Water-gas shift: reaction energy from three conversion readings

Problem

A furnace tube is fed 1:1 CO and steam, and CO + H₂O ⇌ CO₂ + H₂ reaches equilibrium. At 500, 700 and 1100 K the CO conversions are 0.920, 0.756 and 0.498. These readings are made for the exercise, with independent errors of standard deviation s = 0.003 and error-free temperatures. Infer the reaction energy, the rotational ratio and the temperature where the equilibrium constant K equals 1.

Model

Assume classical ideal gases with nondegenerate electronic ground states. A molecule of mass m and ground-state energy ε (zero-point energy included) in volume V has the partition function

q = V(2πmkT/h²)^(3/2) q_rot q_vib exp(−ε/kT).

With N molecules of a species, its chemical potential is −kT ln(q/N). Equating the sums for reactants and products gives

K = N(CO₂)N(H₂)/[N(CO)N(H₂O)] = q(CO₂)q(H₂)/[q(CO)q(H₂O)].

The molecule count is unchanged, so V cancels and K is independent of pressure. Four factors remain:

• Translation: masses of 28, 18, 44 and 2 amu for CO, H₂O, CO₂ and H₂ give M = [m(CO₂)m(H₂)/(m(CO)m(H₂O))]^(3/2) = 0.0730.
• Rotation: assume classical rigid rotors, H₂O nonlinear (q_rot ∝ T^(3/2)) and the others linear (q_rot ∝ T). The ratio is ρ√x, with x = T₀/T, reference temperature T₀ = 700 K and unknown ρ.
• Vibration: assume one doubly degenerate harmonic CO₂ mode with characteristic temperature θ = 1000 K, all other modes frozen.
• Energy: the unknown Q is the molar ground-state energy of reactants minus products.

Thus

K = Mρ√x [1 − exp(−θ/T)]⁻² exp(Q/RT).

Inversion

For feed amounts a, b, c, d of CO, H₂O, CO₂, H₂, the extent ξ solves

(c + ξ)(d + ξ) = K(a − ξ)(b − ξ).

With a = b = 1 and c = d = 0, ξ is the conversion:

ξ = √K/(1 + √K), or ln K = 2 ln[ξ/(1 − ξ)].

Differentiating gives the first-order error of ln K, σ = 2s/[ξ(1 − ξ)], smallest at half conversion. Removing the known factors leaves a straight line:

y = ln[K/(M√x)] + 2 ln[1 − exp(−θ/T)] = ln ρ + βx, with β = Q/(RT₀).

At 500 K: K = 132, y = 7.043 ± 0.082
At 700 K: K = 9.60, y = 4.332 ± 0.033
At 1100 K: K = 0.984, y = 1.797 ± 0.024

Take weights w = 1/σ², W = Σw, weighted means x̄ and ȳ, and S = Σw(x − x̄)². Minimising χ² = Σw(y − ln ρ − βx)² gives

β = Σw(x − x̄)y/S, ln ρ = ȳ − βx̄.

Error propagation

Both β and ȳ are linear in the readings y, each of variance 1/w. Hence var β = 1/S and var ȳ = 1/W, and their covariance vanishes because Σw(x − x̄) = 0. The fitted line therefore has variance

v(x) = 1/W + (x − x̄)²/S,

and ρ has relative error √v(0). The model's parameters are

Q = 40.3 ± 0.5 kJ/mol, ρ = 0.074 ± 0.005,

with χ² = 0.49 for one degree of freedom.

Removing the known factors from K leaves the straight line y = ln ρ + βx, plotted with the three readings for T₀ = 700 K and θ = 1000 K. Its slope β = 6.92 gives Q, and its intercept ln ρ = −2.60 gives ρ. The line is best determined at x̄ = 0.80, where its error is 0.019; the intercept lies far outside the readings, and there the error has grown to 0.070.

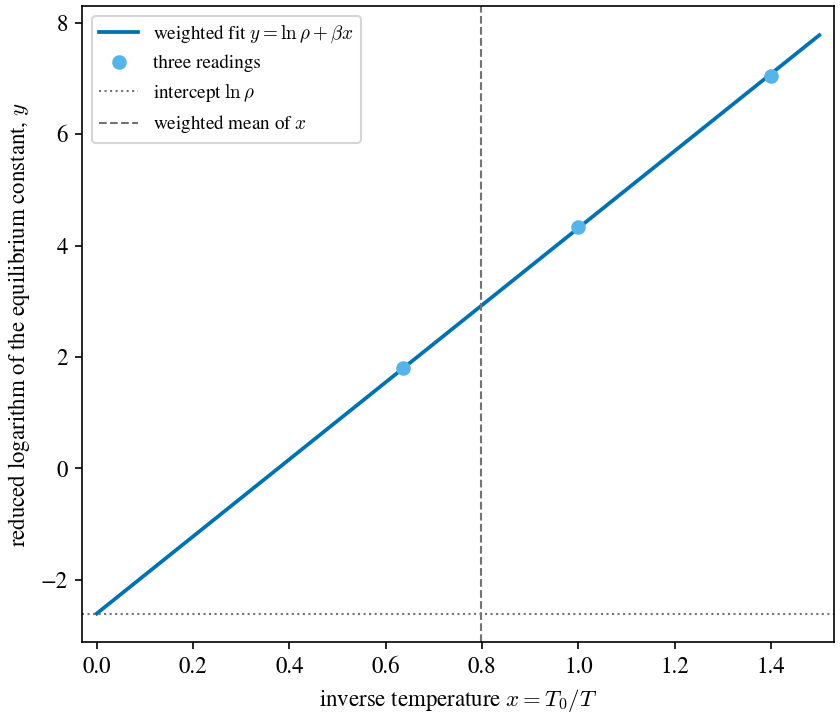

Solving K = 1 gives T* = 1096 K. By the van 't Hoff relation, d ln K/dT = ΔH/(RT²), the reaction enthalpy is

ΔH = −Q − RT/2 + 2Rθ/[exp(θ/T) − 1],

or -33.7 kJ/mol at T*. Dividing the line's error by this slope of ln K gives the error of T*:

RT*²√v(T₀/T*)/|ΔH| = 7 K.

Finally, an error in θ shifts each y at the rate g = 2/[T(exp(θ/T) − 1)], so

dQ/dθ = RT₀ Σw(x − x̄)g/S.

Raising θ by 100 K changes Q by -0.49 kJ/mol to first order. Since s cancels from this expression, more precise readings at these temperatures leave that shift unchanged.